\section*{Orientation energy of a cylinder array: the sharp-interface assumption}

The Maxwell Garnett energy that aligns block copolymer cylinders with an electric field is derived for a permittivity that jumps at the cylinder wall. We replace the jump by an interface of width $w$ and find the change to first order in $w/R$, where $R$ is the cylinder radius.

\subsection*{Where the assumption enters}

Parallel cylinders of relative permittivity $\epsilon_c$ fill a volume fraction $f$ of a matrix of relative permittivity $\epsilon_m$. Both are linear, isotropic dielectrics without free charge. The film is thick compared with the cylinder spacing and lies between plane electrodes at fixed voltage, which sets the mean field $E$. Including the work of the voltage source, the electric free energy per volume is $-\epsilon_0\epsilon_{\mathrm{eff}}E^2/2$ in SI units, with $\epsilon_{\mathrm{eff}}$ the effective permittivity along the field. We abbreviate
\begin{equation}
\Delta=\epsilon_c-\epsilon_m,\qquad D=(1-f)\epsilon_c+(1+f)\epsilon_m .
\end{equation}

With the cylinders along the field, the field is uniform and $\epsilon_{\mathrm{eff}}$ is the volume average $\epsilon_\parallel=\epsilon_m+f\Delta$.

A cylinder transverse to a local field $E_{\mathrm{loc}}$ has the exterior potential $-E_{\mathrm{loc}}(r-\beta R^2/r)\cos\theta$, with $\theta$ measured from the field. Matching potential and normal displacement at a sharp wall gives $\beta=\Delta/(\epsilon_c+\epsilon_m)$. The two-dimensional Maxwell Garnett approximation sets $E_{\mathrm{loc}}=E+f\beta E_{\mathrm{loc}}$, and the induced dipoles add $2\epsilon_0\epsilon_m f\beta E_{\mathrm{loc}}$ to the mean displacement $\epsilon_0\epsilon_mE$. Hence
\begin{equation}\label{eq:perp}
\epsilon_\perp=\epsilon_m\frac{1+f\beta}{1-f\beta}.
\end{equation}
Turning from transverse to parallel lowers the free energy per volume by
\begin{equation}\label{eq:sharp}
G_0=\frac{\epsilon_0E^2}{2}(\epsilon_\parallel-\epsilon_\perp)
=\frac{\epsilon_0E^2}{2}\,\frac{f(1-f)\Delta^2}{D}.
\end{equation}
The sharp wall entered through $\beta$; $\epsilon_\parallel$ needed just the mean permittivity.

\subsection*{A graded interface}

Let $x=r-R$. We assume a local fraction $\phi$ of the cylinder block and a permittivity linear in it:
\begin{equation}
\phi(x)=\frac{1}{1+e^{4x/w}},\qquad \epsilon=\epsilon_m+\phi\Delta .
\end{equation}
Then $d\phi/dx=-(4/w)\phi(1-\phi)$, so $w$ is the inverse of the steepest slope. We take $w$ small compared with $R$ and with the gap between cylinders, use the same profile in both orientations, and keep the Maxwell Garnett local field. A subscript $s$ marks the sharp profile.

Because $\phi-\phi_s$ is odd in $x$, its integral across the wall vanishes. To first order in $w/R$, the mean composition $f$ and $\epsilon_\parallel$ are therefore unchanged.

For the transverse case write the potential as $\psi(r)\cos\theta$. Gauss's law becomes $r(r\epsilon\psi')'=\epsilon\psi$, where a prime denotes $d/dr$. The ratio $\eta=r\epsilon\psi'/\psi$ then obeys
\begin{equation}\label{eq:eta}
r\frac{d\eta}{dr}=\epsilon-\frac{\eta^2}{\epsilon}.
\end{equation}
In the uniform core $\psi\propto r$ and $\eta=\epsilon_c$. In the matrix $\eta=\epsilon_m(r^2+\beta R^2)/(r^2-\beta R^2)$, so the value of $\eta$ just outside the interface fixes $\beta$.

By Eq.~\eqref{eq:eta}, $\eta$ changes by an amount of order $w/R$ across the interface. To first order we may thus put $r=R$ in the prefactor and $\eta=\epsilon_c$ on the right. Subtracting the equation for the sharp profile and integrating gives the shift
\begin{equation}\label{eq:shift}
\delta\eta=\frac{1}{R}\int_{-\infty}^{\infty}
\left[(\epsilon-\epsilon_s)-\epsilon_c^2\left(\frac{1}{\epsilon}-\frac{1}{\epsilon_s}\right)\right]dx .
\end{equation}
Beyond the interface both solutions obey the same equation. The graded cylinder therefore has the exterior field of a sharp one with radius $R$ and permittivity $\epsilon_c+\delta\eta$.

The first term in Eq.~\eqref{eq:shift} is odd and drops out. For the second we use the identity
\begin{equation}
\frac{1}{\epsilon}=\frac{\phi}{\epsilon_c}+\frac{1-\phi}{\epsilon_m}
-\frac{\Delta^2\,\phi(1-\phi)}{\epsilon_c\epsilon_m\,\epsilon}.
\end{equation}
Its first two terms differ from $1/\epsilon_s$ by a multiple of $\phi-\phi_s$, which also integrates to zero. Changing the variable from $x$ to $\phi$ in the remainder gives
\begin{equation}
\delta\eta=\frac{w}{4R}\frac{\epsilon_c\Delta^2}{\epsilon_m}\int_0^1\frac{d\phi}{\epsilon_m+\phi\Delta}
=\frac{w}{4R}\frac{\epsilon_c\Delta}{\epsilon_m}\ln\frac{\epsilon_c}{\epsilon_m}.
\end{equation}

\subsection*{The first correction}

Equation~\eqref{eq:perp} gives $\partial\epsilon_\perp/\partial\epsilon_c=4f\epsilon_m^2/D^2$, so $\epsilon_\perp$ rises by $4f\epsilon_m^2\,\delta\eta/D^2$. With $\epsilon_\parallel$ unchanged, the gain to first order is
\begin{equation}\label{eq:result}
G=G_0\left(1-\kappa\frac{w}{R}\right),\qquad
\kappa=\frac{\epsilon_c\epsilon_m\ln(\epsilon_c/\epsilon_m)}{(1-f)\,\Delta\,D}.
\end{equation}
Since $\Delta$ and the logarithm have the same sign, $\kappa$ is positive: grading reduces the gain whichever block has the larger permittivity. The relative correction is independent of $E$. It also survives at weak contrast, because $\kappa\to1/[2(1-f)]$ as $\Delta\to0$.

The coefficient $\kappa$ in Eq.~\eqref{eq:result} depends only on $\epsilon_c/\epsilon_m$ and $f$, and the figure plots it against this ratio for three assumed volume fractions. It grows with $f$, is largest when the cylinders have a somewhat higher permittivity than the matrix, and falls off at strong contrast in either direction. The vertical line marks the ratio of the example below, which lies close to the maximum of the curve for its assumed $f=0.25$.

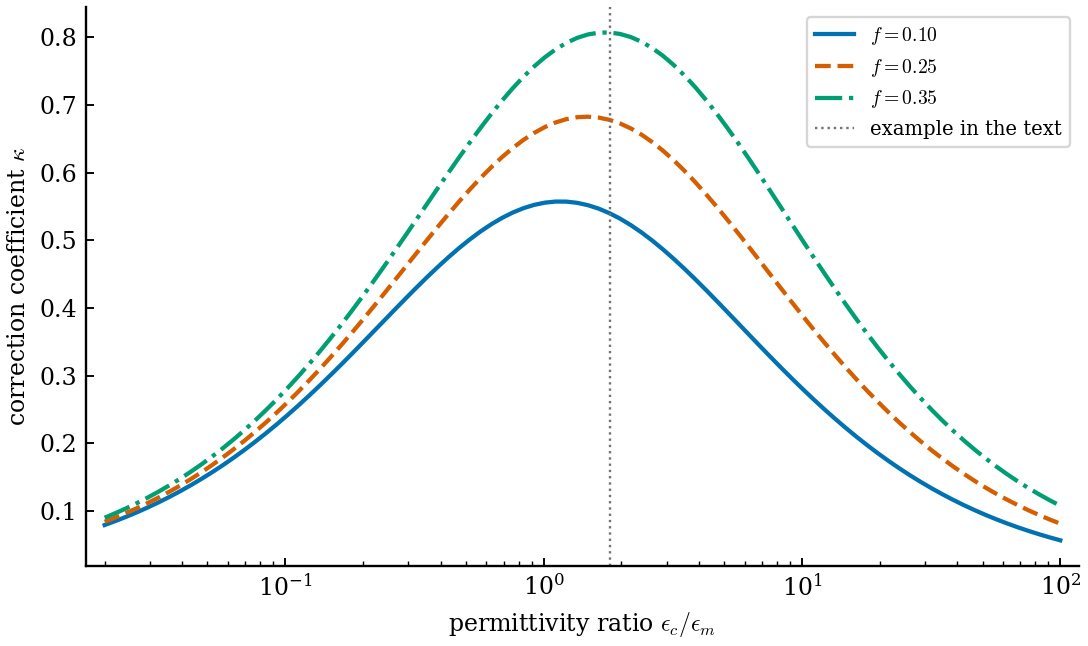

\subsection*{Size for poly(2-vinylpyridine) cylinders in polystyrene}

We model this system at $E=20$~V/$\mu$m with the assumed values $\epsilon_c=4.5$, $\epsilon_m=2.5$, $f=0.25$, $R=10$~nm and $w=2$~nm. The results below belong to this model. On a hexagonal lattice the gap between neighbouring walls is $R[(2\pi/\sqrt{3}f)^{1/2}-2]=18.1$~nm. The expansion parameter is $w/R=0.20$, and we find $\delta\eta=0.106$ and $\kappa=0.678$.

\begin{center}
\begin{tabular}{lcc}
\hline
 & Sharp wall & Graded wall, first order \\
\hline
$\epsilon_\parallel$ & 3.000 & 3.000 \\
$\epsilon_\perp$ & 2.885 & 2.900 \\
Gain (J/m$^3$) & 204 & 177 \\
\hline
\end{tabular}
\end{center}

Grading raises $\epsilon_\perp$ by 0.54\,\%. The gain is proportional to $\epsilon_\parallel-\epsilon_\perp$, which for the sharp wall is 4.0\,\% of $\epsilon_\perp$, so this rise lowers the gain by 13.6\,\%. Since $G\propto E^2$, recovering the gain of Eq.~\eqref{eq:sharp} requires, to first order, the field $E(1+\kappa w/2R)=21.4$~V/$\mu$m.